A light-scattering model needs $\alpha_{zz}(\omega)$, the polarizability of H₂ along its bond, at the laser lines 1064, 532, 355 and 266 nm. Nuclei are fixed at 1.40 bohr, and the result must stay within 5% of time-dependent Hartree-Fock (HF) in the same basis. Choose the cheapest adequate method: the static value $\alpha(0)$, a one-pole formula that needs only $\alpha(0)$ and the electron number 2, or a new response calculation at each frequency.

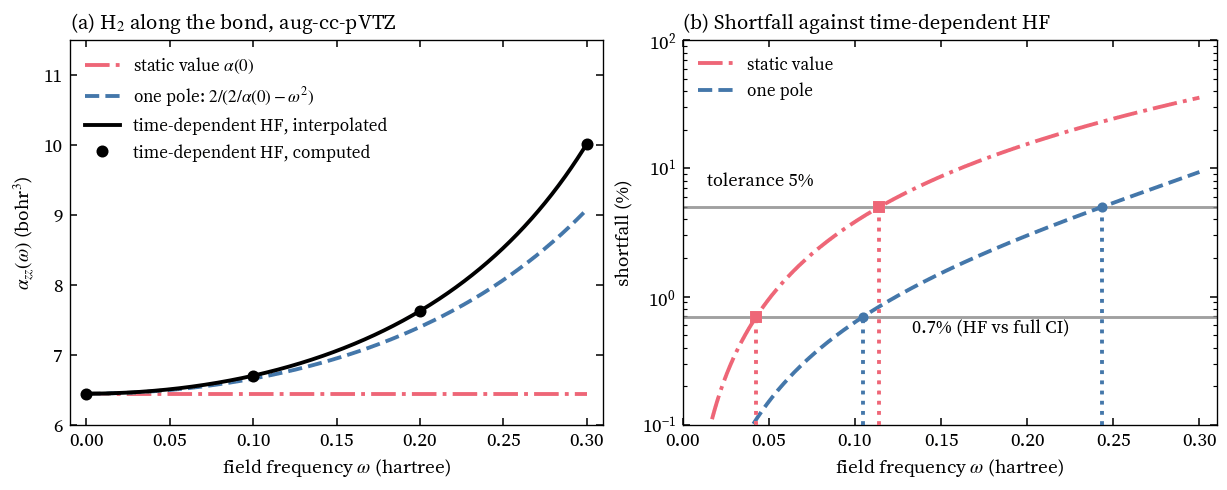

**Set the requirement.** With $\omega = 45.56/\lambda$ ($\lambda$ in nm, $\omega$ in hartree), the hardest line, 266 nm, lies at 0.171 hartree.

**Choose.** In panel (b), compare this frequency with the two dotted lines that drop from the 5% level. It lies beyond the salmon one and short of the blue one, so the one-pole formula is the choice.

**Find the margin.** At 0.171 hartree the blue curve reads about 2%, which leaves 3 percentage points. The black curve is interpolated there, so check the computed point at 0.20 hartree in panel (a): the gap down to the blue curve is about 0.23 out of 7.63 bohr³, or 3%. The choice holds even at this higher frequency.

**Know the sign.** The formula puts the whole oscillator strength, 2, into one effective pole at $\sqrt{2/\alpha(0)} \approx 0.56$ hartree. The real strength is spread, with the first strong pole at 0.466 hartree. For the same total strength and $\alpha(0)$, spreading makes the rise below the first pole steeper, so the formula errs low.

**Range.** Converted to wavelength, the 5% limits are about 400 nm for the static value and 190 nm for one pole; each formula serves at longer wavelengths.

If the tolerance tightens to 0.7%, the static HF error against full CI in this basis, one pole still covers 532 nm but loses 355 nm. The static value then has no margin even at 1064 nm, which falls practically on the lower salmon marker.